\section{The Sauerbrey law: limits and scaling}

A film on a vibrating crystal plate adds inertia and lowers the resonance frequencies. To first order in the mass of the film the shift is independent of its elastic constants. We derive this law from the resonance condition of the two layers and follow that condition into the small and large regimes of each parameter.

\subsection{Model and conventions}

The plate occupies $0<z<d$ and carries on the face $z=d$ a uniform film of thickness $h$. Both layers are laterally unbounded, homogeneous, linearly elastic, free of static stress and at a fixed temperature. They are bonded without slip, and the two outer surfaces are free of traction. The motion is a pure thickness shear, with displacement $u(z)e^{i\omega t}$ parallel to the faces and frequency $f=\omega/2\pi$. Electrodes and the driving circuit are not part of the model, and both layers are lossless until a loss is introduced explicitly.

The crystal has density $\rho_q$ and effective shear modulus $\mu_q$ for this motion; the film has $\rho_f$ and $\mu_f$. For either layer the wave speed is $c=\sqrt{\mu/\rho}$, the wave number is $k=\omega/c$ and the acoustic impedance is $Z=\sqrt{\rho\mu}$. The areal masses are $m_q=\rho_q d$ and $m=\rho_f h$. The shear stress $\tau$ and the displacement obey
\begin{equation}
\tau=\mu\frac{du}{dz},\qquad \frac{d\tau}{dz}=-\rho\omega^2u .
\label{eq:motion}
\end{equation}
The bare plate has the modes $u\propto\cos(n\pi z/d)$ with frequencies $nf_q$, where $n=1,2,\dots$ and
\begin{equation}
f_q=\frac{c_q}{2d}=\frac{Z_q}{2m_q}.
\label{eq:fq}
\end{equation}
The shift of mode $n$ is $\Delta f=f-nf_q$, so a fall in frequency is negative.

\subsection{Dimensional analysis}

The seven quantities $f$, $d$, $h$, $\rho_q$, $\rho_f$, $\mu_q$ and $\mu_f$ involve three independent dimensions. By the Buckingham theorem they form four dimensionless groups, for instance $f/f_q$, $h/d$, $\rho_f/\rho_q$ and $\mu_f/\mu_q$. The equations of motion remove one more. With the mass coordinate $s$, defined by $ds=\rho\,dz$, Eq.~\eqref{eq:motion} becomes
\begin{equation}
\tau=Z^2\frac{du}{ds},\qquad \frac{d\tau}{ds}=-\omega^2u .
\end{equation}
A layer therefore enters through two properties, its areal mass and its impedance. Measuring $s$ in units of $m_q$ and $Z$ in units of $Z_q$ leaves the three groups
\begin{equation}
y=\frac{f}{f_q},\qquad
\epsilon=\frac{m}{m_q}=\frac{2f_qm}{Z_q},\qquad
\zeta=\frac{Z_q}{Z_f}.
\label{eq:groups}
\end{equation}
We call a film soft if $\zeta\gg1$ and stiff if $\zeta\ll1$. The acoustic phases across the plate and across the film are
\begin{equation}
k_qd=\pi y,\qquad \phi=k_fh=\frac{\omega m}{Z_f}=\pi\zeta\epsilon y ,
\label{eq:phases}
\end{equation}
and $\phi_0=n\pi\zeta\epsilon$ denotes the film phase at the unloaded frequency.

For each mode, $y$ is a function of $\epsilon$ and $\zeta$. A shift linear in the load must then have the form $\Delta f=-a_n(\zeta)f_q\epsilon$. This fixes the scaling with $f_q^2m/Z_q$ but leaves the coefficient $a_n(\zeta)$ open. Its independence of $\zeta$ has to come from the dynamics.

\subsection{The resonance condition}

The solutions with free outer surfaces are $u=A\cos k_qz$ in the plate and $u=B\cos k_f(d+h-z)$ in the film. Continuity of displacement and stress at $z=d$ requires
\begin{equation}
A\cos\pi y=B\cos\phi,\qquad -AZ_q\sin\pi y=BZ_f\sin\phi .
\end{equation}
A nonzero solution exists when
\begin{equation}
\zeta\sin\pi y\,\cos\phi+\cos\pi y\,\sin\phi=0 .
\label{eq:det}
\end{equation}
Let $\Theta(\phi)$ be the continuous polar angle of the vector $(\zeta\cos\phi,\sin\phi)$, with $\Theta(0)=0$. Then $\tan\Theta=\zeta^{-1}\tan\phi$, and the subtraction formula for the tangent gives
\begin{equation}
\Theta=\phi+\arctan\frac{(1-\zeta)\sin\phi\cos\phi}{\zeta\cos^2\phi+\sin^2\phi},
\qquad
\frac{d\Theta}{d\phi}=\frac{\zeta}{\zeta^2\cos^2\phi+\sin^2\phi}.
\label{eq:theta}
\end{equation}
Equation~\eqref{eq:det} says that $\sin(\pi y+\Theta)=0$, or
\begin{equation}
y+\frac{1}{\pi}\,\Theta(\pi\zeta\epsilon y)=n .
\label{eq:phase}
\end{equation}
The left side rises monotonically from zero without bound as $y$ increases. Each $n$ thus has one root, which starts from $y=n$ at $\epsilon=0$. Implicit differentiation at fixed $\zeta$ gives
\begin{equation}
\frac{dy}{d\epsilon}=-\frac{y}{\epsilon+\cos^2\phi+\zeta^{-2}\sin^2\phi},
\label{eq:slope}
\end{equation}
so every mode falls in frequency as the film grows.

\subsection{Small load}

Suppose that both $\phi$ and $\phi/\zeta$ are small. Since $y\le n$, this is ensured by
\begin{equation}
n\pi\epsilon\,\max(1,\zeta)\ll1 .
\label{eq:range}
\end{equation}
Expanding $\Theta=\arctan(\zeta^{-1}\tan\phi)$ gives
\begin{equation}
\Theta=\frac{\phi}{\zeta}+\frac{\zeta^2-1}{3\zeta^3}\,\phi^3+O(\phi^5).
\label{eq:thetaseries}
\end{equation}
The impedance ratio cancels from the first term, because $\phi/\zeta=\pi\epsilon y$. Equation~\eqref{eq:phase} becomes
\begin{equation}
(1+\epsilon)\,y+\frac{\pi^2}{3}(\zeta^2-1)\,\epsilon^3y^3+O(\epsilon^5)=n ,
\end{equation}
and iteration from $y=n$ yields
\begin{equation}
\frac{y}{n}=1-\epsilon+\epsilon^2-(1+b)\,\epsilon^3+O(\epsilon^4),
\qquad b=\frac{n^2\pi^2}{3}(\zeta^2-1).
\label{eq:series}
\end{equation}
Hence $a_n=n$ for every $\zeta$. The first-order shift is the Sauerbrey law,
\begin{equation}
\Delta f_S=-nf_q\epsilon=-\frac{2nf_q^2\,m}{\sqrt{\rho_q\mu_q}},
\label{eq:sauerbrey}
\end{equation}
with $n=1$ for the fundamental. The modulus of the film is absent from the first and second orders of Eq.~\eqref{eq:series} and enters at the third, through $b$.

The energies of the mode explain this order. The peak strain energy of the film divided by its peak kinetic energy is
\begin{equation}
\frac{\int_0^\phi\sin^2x\,dx}{\int_0^\phi\cos^2x\,dx}=\frac{\phi^2}{3}+O(\phi^4).
\end{equation}
A film with $\phi\ll1$ therefore moves rigidly with the face and contributes kinetic energy of order $\epsilon$, while its strain energy is of order $\epsilon^3$. The modal mass of the plate, referred to the amplitude at its face, is $m_q/2$, because $\cos^2(n\pi z/d)$ averages to $1/2$. By Rayleigh's principle the added mass changes the frequency by the fraction $-\tfrac12\,m/(m_q/2)=-\epsilon$, in agreement with Eq.~\eqref{eq:sauerbrey}.

The leading corrections follow from Eq.~\eqref{eq:series}:
\begin{equation}
\frac{\Delta f}{\Delta f_S}=1-\epsilon+(1+b)\,\epsilon^2+O(\epsilon^3).
\label{eq:corr}
\end{equation}
The terms without $b$ belong to the expansion of $1/(1+\epsilon)$ and reduce the magnitude of the shift. The mismatch term $b\epsilon^2$ increases that magnitude for $\zeta>1$ and reduces it for $\zeta<1$. It reaches the size of the mass correction $\epsilon$ at
\begin{equation}
\epsilon_\times=\frac{1}{|b|}=\frac{3}{n^2\pi^2|\zeta^2-1|}.
\label{eq:cross}
\end{equation}
This crossover lies within the range \eqref{eq:range} if $n\pi|\zeta^2-1|\gg3\max(1,\zeta)$, which is met by a soft film or, for $\zeta\ne1$, by a sufficiently high overtone. For matched impedances, $\zeta=1$, Eq.~\eqref{eq:theta} gives $\Theta=\phi$, and $y=n/(1+\epsilon)$ holds at every load.

\subsection{Large load}

Equation~\eqref{eq:phase} implies $\Theta<n\pi$ and hence $\phi<n\pi$, so $y<n/(\zeta\epsilon)$ tends to zero as the load grows. For $y<1/2$ the condition can be inverted to read
\begin{equation}
\pi\zeta\epsilon y+\arctan(\zeta\tan\pi y)=n\pi .
\end{equation}
When $\pi y$ and $\zeta\pi y$ are both small, that is for $\epsilon\gg n\pi\max(1,1/\zeta)$, expansion gives $(1+\epsilon)y-\tfrac13\pi^2(\zeta^2-1)y^3+O(y^5)=n/\zeta$. Its solution is
\begin{equation}
y=\frac{n}{\zeta(1+\epsilon)}
\left[1+\frac{n^2\pi^2(\zeta^2-1)}{3\zeta^2(1+\epsilon)^3}+O(\epsilon^{-5})\right].
\label{eq:thick}
\end{equation}
The leading term, $y=n/(\zeta\epsilon)$, is $f=nc_f/2h$, the resonance of the free film. The first correction multiplies it by $1-m_q/m$. This is the Sauerbrey law with the roles exchanged: the film is the resonator and the crystal is its load. The frequency now depends on the modulus of the film at leading order.

A point between the two regimes can be found without expansion. At $\phi=\pi/2$, Eq.~\eqref{eq:theta} gives $\Theta=\pi/2$ for every $\zeta$, so that
\begin{equation}
y=n-\frac12,\qquad \epsilon=\frac{1}{(2n-1)\zeta}.
\label{eq:quarter}
\end{equation}
For the fundamental each layer is then a quarter wavelength thick, and $h=c_f/2f_q$. At this thickness the free film and the free plate have the same fundamental frequency, and we take it as the crossover between a loaded crystal and a loaded film.

\subsection{Stiff and soft films}

For $\zeta\to0$ at fixed $\epsilon$,
\begin{equation}
\tan\Theta=\pi\epsilon y\left[1+\tfrac13(\pi\zeta\epsilon y)^2+O(\zeta^4)\right].
\end{equation}
The limit is the rigid film, with $y+\pi^{-1}\arctan(\pi\epsilon y)=n$. At small load it reproduces Eq.~\eqref{eq:series} with $b=-n^2\pi^2/3$. At large load the expansion $\arctan x=\pi/2-1/x+O(x^{-3})$ gives
\begin{equation}
y=n-\frac12+\frac{2}{(2n-1)\pi^2\epsilon}+O(\epsilon^{-2}).
\label{eq:stiff}
\end{equation}
For a finite stiffness this form applies while $\epsilon\gg1$ and $\phi\ll1$. The heavy film clamps the face, and the frequency levels off at that of a plate with one fixed and one free surface. Rigidity alone thus does not ensure a linear shift: the condition $n\pi\epsilon\ll1$ is needed as well.

For a soft film let $\zeta\to\infty$ at fixed $\phi_0<\pi/2$, so that $\epsilon=\phi_0/(n\pi\zeta)$ is small while the phase across the film is not. Put $y=n-\delta$. Then $\pi\delta=\zeta^{-1}\tan\phi+O(\zeta^{-3})$ with $\phi=\phi_0(1-\delta/n)$, and expansion about $\phi_0$ gives
\begin{equation}
\frac{\Delta f}{\Delta f_S}=\frac{\tan\phi_0}{\phi_0}
\left[1-\frac{\epsilon}{\cos^2\phi_0}+O(\zeta^{-2})\right].
\label{eq:soft}
\end{equation}
The factor $\tan\phi_0/\phi_0$ exceeds unity because the outer part of the film moves with a larger amplitude than the face that drives it. A small mass ratio alone thus does not ensure the Sauerbrey law either: the condition $\phi_0\ll1$ is needed as well.

The correction in Eq.~\eqref{eq:soft} becomes of order unity when $\pi/2-\phi_0$ is of order $\sqrt\epsilon$. For the fundamental the centre of this region is $\epsilon=1/(2\zeta)$, or $h=c_f/4f_q$, where the film on a fixed base would resonate at $f_q$. There $\phi=\pi y/2$, and the substitution $y=1\mp\delta$ turns Eq.~\eqref{eq:det} into $\zeta\tan(\pi\delta)\tan(\pi\delta/2)=1$ for either sign. The double-angle formula gives $\tan^2(\pi\delta/2)=1/(2\zeta+1)$, so
\begin{equation}
\delta=\frac{2}{\pi}\arctan\frac{1}{\sqrt{2\zeta+1}}
=\frac{1}{\pi}\sqrt{\frac{2}{\zeta}}\left[1-\frac{5}{12\zeta}+O(\zeta^{-2})\right].
\label{eq:split}
\end{equation}
The modes $n=1$ and $n=2$ lie at $f_q(1-\delta)$ and $f_q(1+\delta)$. The pole of the tangent is replaced by an avoided crossing, at which the shift scales as $\zeta^{-1/2}$, whereas Eq.~\eqref{eq:sauerbrey} would give $-f_q/(2\zeta)$.

\subsection{Overtones and film loss}

By Eq.~\eqref{eq:series}, $\Delta f/n$ is the same for all modes through second order in the load. For $\zeta\ne1$ the mismatch term grows as $n^2$ and overtakes the mass correction at
\begin{equation}
n_\times=\frac{1}{\pi}\sqrt{\frac{3}{\epsilon\,|\zeta^2-1|}} .
\label{eq:ncross}
\end{equation}
To reach arbitrarily large $n$, use $\zeta\cos^2\phi+\sin^2\phi\ge2\sqrt\zeta\,|\sin\phi\cos\phi|$ in Eq.~\eqref{eq:theta}. This bounds $|\Theta-\phi|$, and Eq.~\eqref{eq:phase} then gives
\begin{equation}
\left|y-\frac{n}{1+\zeta\epsilon}\right|\le
\frac{1}{\pi(1+\zeta\epsilon)}\arctan\frac{|\zeta-1|}{2\sqrt\zeta}.
\label{eq:bound}
\end{equation}
The bound is independent of $n$, so $y/n\to1/(1+\zeta\epsilon)$. The product $\zeta\epsilon=(h/c_f)/(d/c_q)$ is the ratio of the acoustic transit times. Modes within the range \eqref{eq:range} measure the mass of the film, and modes with $\phi_0\gg1$ measure its transit time. For $\zeta$ of order unity the change takes place near $\phi_0=1$, or $n=1/(\pi\zeta\epsilon)$.

Loss in the film is introduced by replacing $\mu_f$ with $\mu_f(1+i\eta)$, where the loss tangent $\eta\ge0$ is taken independent of frequency. With the time factor $e^{i\omega t}$, a positive imaginary part of $f$ means decay. We keep $\zeta$ and $\phi_0$ defined by the real part of the modulus, so that $\zeta^2$ in Eq.~\eqref{eq:series} is replaced by $\zeta^2(1-i\eta)/(1+\eta^2)$. The first two orders are unchanged, and at third order
\begin{equation}
\operatorname{Im}f=|\Delta f_S|\,\frac{\phi_0^2}{3}\,\frac{\eta}{1+\eta^2}.
\label{eq:loss}
\end{equation}
The last factor behaves as $\eta(1-\eta^2)$ for small $\eta$ and as $\eta^{-1}(1-\eta^{-2})$ for large $\eta$. The crossover is its maximum at $\eta=1$, where $\operatorname{Im}f=|\Delta f_S|\phi_0^2/6$. Within the range \eqref{eq:range} the Sauerbrey law therefore holds for a lossy film too.

\subsection{Reading mass and rate from the fundamental}

Return to the lossless film and set $n=1$. For $1/2<y\le1$, Eq.~\eqref{eq:phase} can be solved for the mass:
\begin{equation}
m=\frac{m_q}{\pi\zeta y}\arctan\bigl[\zeta\tan\pi(1-y)\bigr].
\label{eq:invert}
\end{equation}
Two estimates need no knowledge of $\zeta$. The Sauerbrey reading $m_S=m_q(1-y)$ is linear in the frequency, and the period reading $m_P=m_q(1/y-1)$ is linear in the period. Since $1-y=\Theta/\pi$,
\begin{equation}
\frac{m_S}{m}=y\,\frac{\zeta\Theta}{\phi},\qquad
\frac{m_P}{m}=\frac{\zeta\Theta}{\phi}=1+b\,(\epsilon y)^2+O(\phi^4).
\label{eq:readings}
\end{equation}
Let $\sigma\ll1$ be the tolerated relative error. The ratio $m_S/m$ equals the ratio in Eq.~\eqref{eq:corr}. Provided that $|b|\sigma\ll1$, the Sauerbrey reading reaches the tolerance at
\begin{equation}
\epsilon_S=\sigma+(1+b)\,\sigma^2+O(\sigma^3).
\label{eq:epsS}
\end{equation}
The period reading reaches it at a load $\epsilon_P$ given, to leading order in the phase, by
\begin{equation}
\frac{\epsilon_P}{1+\epsilon_P}\simeq\sqrt{\frac{\sigma}{|b|}},
\label{eq:epsP}
\end{equation}
provided that $\phi$ and $\phi/\zeta$ are still small there.

For a slowly growing film, Eq.~\eqref{eq:slope} converts the deposition rate into a frequency drift:
\begin{equation}
\frac{df}{dt}=-\frac{2f_q^2\rho_f}{Z_q}\,G\,\frac{dh}{dt},\qquad
G=\frac{y}{\epsilon+\cos^2\phi+\zeta^{-2}\sin^2\phi}=1-2\epsilon+O(\epsilon^2).
\label{eq:rate}
\end{equation}
A rate inferred with $G=1$ thus has, to leading order, twice the relative error of the Sauerbrey reading of the accumulated mass.

If the frequency is resolved to $f_{\rm res}$, the smallest detectable areal mass is $m_{\min}=Z_qf_{\rm res}/(2f_q^2)$. For the Sauerbrey reading with $|b|\sigma\ll1$, Eq.~\eqref{eq:epsS} gives the largest mass within tolerance as $m_{\max}\simeq\sigma Z_q/(2f_q)$. Doubling $f_q$ at fixed $f_{\rm res}$ divides the first by four and the second by two, and the working range of this reading scales as
\begin{equation}
\frac{m_{\max}}{m_{\min}}\simeq\frac{\sigma f_q}{f_{\rm res}}.
\label{eq:window}
\end{equation}

\subsection{An aluminium film on a $6$ MHz crystal}

We represent an AT-cut quartz plate with $f_q=6$ MHz by a model crystal with the assumed values $\rho_q=2650$ kg/m$^3$ and $\mu_q=29$ GPa. Equation~\eqref{eq:fq} gives $d=0.276$ mm and $m_q=0.731$ kg/m$^2$. The film has $h=10$ nm and an assumed density $\rho_f=2700$ kg/m$^3$. We assign it the room-temperature elastic constants of bulk aluminium, $C_{11}=106.75$ GPa, $C_{12}=60.41$ GPa and $C_{44}=28.34$ GPa (compiled values, Blaschke). All the results below are those of this model.

Take the film normal along the cubic $[111]$ direction. The Christoffel matrix for propagation along it has diagonal entries $(C_{11}+2C_{44})/3$ and off-diagonal entries $(C_{12}+C_{44})/3$. Its two transverse eigenvalues both equal the difference of these entries:
\begin{equation}
\mu_f=\frac{C_{11}-C_{12}+C_{44}}{3}=24.9\ \text{GPa}.
\end{equation}
The dimensionless parameters are $\epsilon=3.70 \times 10^{-5}$, $\zeta=1.069$, $\phi_0=1.24 \times 10^{-4}$ and $b=0.472$, so condition \eqref{eq:range} is met. The areal mass $m=2.70 \times 10^{-5}$ kg/m$^2$ produces the shift
\begin{equation}
\Delta f_S=-221.8\ \text{Hz},
\end{equation}
or $22.2$ Hz for each nanometre of film.

The second-order term raises the frequency by $f_q\epsilon^2=0.00820$ Hz, and the mismatch term lowers it by $f_qb\epsilon^3=1.43 \times 10^{-7}$ Hz. A film with its normal along $[100]$ has $\mu_f=C_{44}$ and $\zeta=1.002$; this change of orientation moves the resonance by $1.39 \times 10^{-7}$ Hz. All three amounts are below an assumed resolution $f_{\rm res}=0.1$ Hz. By Eq.~\eqref{eq:loss}, the largest imaginary part that film loss can give at third order is $5.70 \times 10^{-7}$ Hz.

Table~\ref{tab:load} follows the $[111]$ film to greater thickness, using the roots of Eq.~\eqref{eq:phase} and the ratios in Eq.~\eqref{eq:readings}. The Sauerbrey reading is too low in every row and the period reading too high, the latter by the smaller amount.

\begin{table}[htbp]
\centering
\caption{Shift of the fundamental and relative errors of the two mass readings for the model aluminium film.}
\label{tab:load}
\begin{tabular}{lcccc}
\hline
$h$ & $\epsilon$ & $-\Delta f$ (Hz) & $1-m_S/m$ & $m_P/m-1$\\
\hline
$10$ nm & $3.70 \times 10^{-5}$ & $222$ & $3.70 \times 10^{-5}$ & $6.44 \times 10^{-10}$\\
$1$ $\mu$m & $0.00370$ & $2.21 \times 10^{4}$ & $0.00368$ & $6.40 \times 10^{-6}$\\
$10$ $\mu$m & $0.0370$ & $2.14 \times 10^{5}$ & $0.0351$ & $5.98 \times 10^{-4}$\\
$100$ $\mu$m & $0.370$ & $1.65 \times 10^{6}$ & $0.254$ & $0.0302$\\
\hline
\end{tabular}
\end{table}

For a tolerance $\sigma=0.01$, numerical solution of Eq.~\eqref{eq:readings} limits the Sauerbrey reading to $h=2.75$ $\mu$m, where the rate factor is $G=0.980$. The period reading stays within tolerance up to $47.1$ $\mu$m, for which Eq.~\eqref{eq:epsP} gives the estimate $46.1$ $\mu$m. The assumed resolution corresponds to a mean thickness of $0.00451$ nm, and the working range \eqref{eq:window} is $6.0 \times 10^{5}$.

The crossover \eqref{eq:cross} would fall at $\epsilon_\times=2.12$, outside the range \eqref{eq:range}. For this film on the fundamental, the mass correction therefore exceeds the mismatch term throughout the small-load regime. The quarter-wave point \eqref{eq:quarter} lies at $h=253$ $\mu$m. At the original thickness of $10$ nm, the mismatch term overtakes the mass correction at $n_\times=239$, and $\phi_0$ reaches unity near $n=8100$.

A soft model film, with an assumed density of $1000$ kg/m$^3$ and an assumed shear modulus of $10$ MPa, has $\zeta=87.7$. At the same areal mass as the $10$ nm aluminium film its mismatch term is $0.00766$ Hz, still below the assumed resolution. Its crossover \eqref{eq:cross}, however, lies at $h=28.9$ nm, where $\phi_0=0.0109$ and the series applies. The avoided crossing follows at $h=4.17$ $\mu$m. There Eq.~\eqref{eq:split} puts the fundamental $287$ kHz below $f_q$, which is $8.4$ times the Sauerbrey shift of $34.2$ kHz.

The figure compares the exact shift of the fundamental, from Eq.~\eqref{eq:phase}, with the Sauerbrey shift as the load grows, for the soft film ($\zeta=87.7$), an intermediate film ($\zeta=10$), the aluminium film ($\zeta=1.069$) and the rigid limit ($\zeta\to0$). The ratio $\Delta f/\Delta f_S$ starts from unity in every case and falls steadily for the aluminium and rigid films. For the two softer films it rises steeply around the avoided crossing at $\epsilon=1/(2\zeta)$, peaks near the quarter-wave point $\epsilon=1/\zeta$, and then falls towards $1/\epsilon$ as the frequency tends to zero.

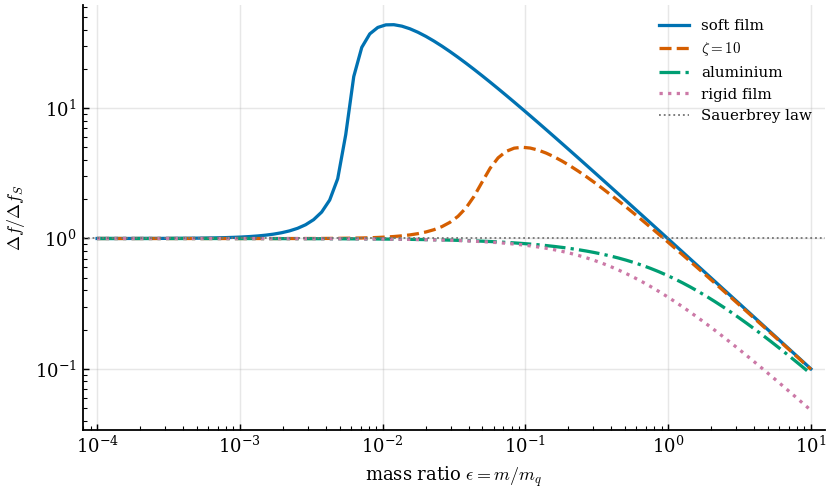

